Delta-lattice-parameter interaction parameter: limits and scaling

Result

For a III–V alloy with two cations sharing one sublattice,

Ω = (35/8) K (Δa)² / ā^(9/2), with 35/8 = 4.375.

Here Δa = a₂ − a₁ > 0 is the difference between the end-member lattice constants, and ā is their mean. Energies are per formula unit (one cation and one anion), and Ω is defined by ΔH = Ω x(1−x), where x is the fraction of the larger end member.

Premises: every composition has cohesive enthalpy H(a) = −K a^(−5/2) with the same K > 0, and Vegard's law holds, a(x) = a₁ + xΔa. All phases are unstrained, so elastic energy from clamping to a substrate is excluded.

Dimensional analysis

K has the dimension energy × length^(5/2). The energy scale is therefore E₀ = K ā^(−5/2), and the remaining variables are x and δ = Δa/ā, with 0 < δ < 2. Subtracting the end-member enthalpies from that of the alloy gives ΔH = E₀ h(x, δ), where

h = (1−x)(1−δ/2)^(−5/2) + x(1+δ/2)^(−5/2) − [1+δ(x−1/2)]^(−5/2).

The enthalpy is linear in K at every δ. In the quadratic regime Ω = (35/8) E₀ δ², so Ω scales as ā^(−9/2) at fixed Δa, but as ā^(−5/2) at fixed δ.

Small mismatch

Put s = x − 1/2 and expand each power in δ. The constant and linear terms cancel. The second-order bracket is 1/4 − s² = x(1−x), which gives the result above. The next two orders contain the same factor:

ΔH / [x(1−x)] = Ω [1 − (3/2)δs + (33/16)δ²(1/4 + s²) + …].

At x = 1/2 the linear correction vanishes, leaving 1 + (33/64)δ². The sign does not depend on the expansion: H″(a) = −(35/4) K a^(−9/2) < 0, so H is concave and ΔH ≥ 0 for every x between 0 and 1.

Dilute ends

To leading order in δ, ΔH = Ωx − Ωx² near x = 0, and the same form holds in 1−x near x = 1. Keeping the linear correction in δ, the enthalpy per dissolved formula unit is

large member in small host: Ω(1 + 3δ/4)
small member in large host: Ω(1 − 3δ/4)

Large mismatch

Let t = a₁/ā = 1 − δ/2 tend to zero. This is a formal limit of the model, reached by raising Δa or by lowering ā towards Δa/2. At x = 1/2,

4ΔH/E₀ = 2t^(−5/2) − 4 + √2/4 + O(t).

The quadratic law has given way to a divergence. Define the crossover as the δ at which the correction (33/64)δ² equals 1. This gives δ = 8/√33 = 1.39.

How far does the quadratic law carry before the divergence takes over? The plot shows the unexpanded 4ΔH/E₀ against δ at fixed x = 1/2, together with the quadratic law and the leading divergent term 2t^(−5/2). The unexpanded curve follows the quadratic law at small δ, then rises above it, and at the marked crossover, δ = 1.39, it already lies close to the divergent term.

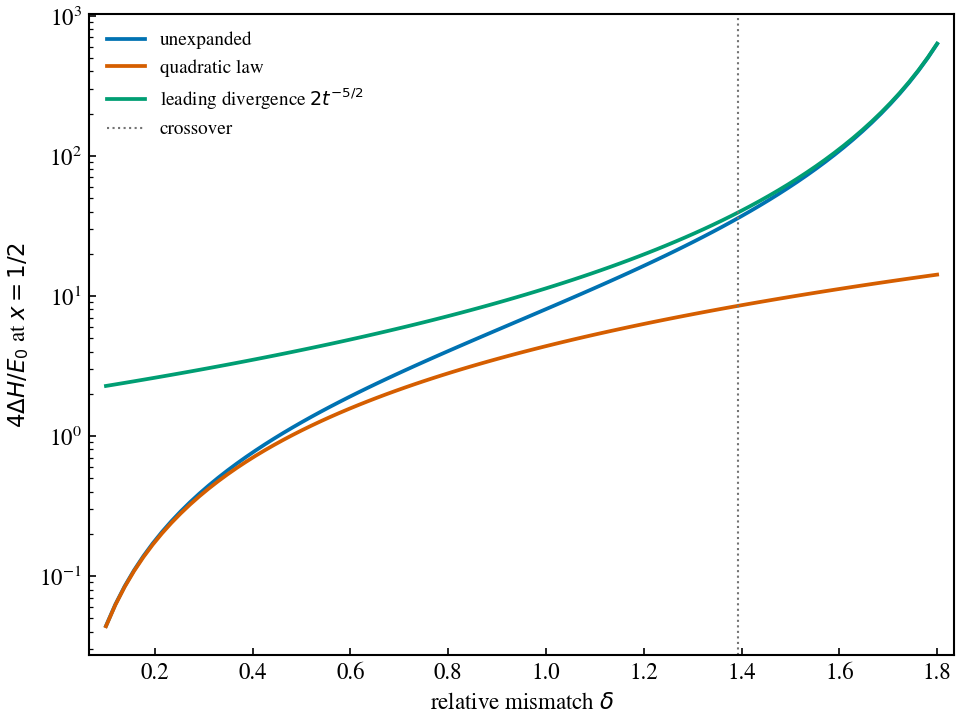

Temperature

Add the entropy of random cation mixing:

G = Ωx(1−x) + kT[x ln x + (1−x) ln(1−x)].

Then G″ = kT/[x(1−x)] − 2Ω. The spinodal is kT = 2Ωx(1−x), and its maximum is T_c = Ω/(2k) at x = 1/2.

• High T: at x = 1/2, G/(kT) = −ln 2 + T_c/(2T), and G″ = 4kT(1 − T_c/T). Mixing entropy dominates.

• Just below T_c: the coexisting compositions satisfy ln[(1−x)/x] = (Ω/kT)(1−2x). With m = 1−2x this becomes artanh m = (T_c/T)m. Expanding in ε = T_c/T − 1 gives m² = 3ε − (27/5)ε² + ….

• Low T: with w = Ω/(kT), the same condition reads ln x = −w + 2wx + ln(1−x). Iterating once gives x = e^(−w)[1 + (2w−1)e^(−w) + …].

Numbers for a model of GaInP on GaAs

The assumed inputs are a₁ = 5.45 Å, a₂ = 5.85 Å, a substrate lattice constant of 5.65 Å and K = 500 eV Å^(5/2). The results belong to this model, not to the real materials.

Lattice match: x = 0.50
Relative mismatch: δ = 0.0708
Energy scale: E₀ = 6.59 eV
Interaction parameter: Ω = 0.144 eV, or 13.9 kJ/mol
4ΔH at x = 1/2, unexpanded: 0.1449 eV
Large member in small host, unexpanded: 0.153 eV
Small member in large host, unexpanded: 0.138 eV
Critical temperature: T_c = 838 K

At a growth temperature of 900 K the model alloy lies above T_c and is stable against unmixing at every composition. At 300 K, equilibrium coexistence is between x = 0.00389 and x = 0.9961.

Where the crossovers lie

The condition Ω = 2kT separates full miscibility from a gap. Since T_c ∝ K(Δa)²ā^(−9/2), changing one quantity at a time at 900 K puts the boundary at:

Δa = 0.414 Å; a gap opens above it
K = 537 eV Å^(5/2); a gap opens above it
ā = 5.56 Å at fixed Δa; a gap opens below it

These boundaries use the quadratic Ω. They scale as T^(1/2), T and T^(−2/9), respectively.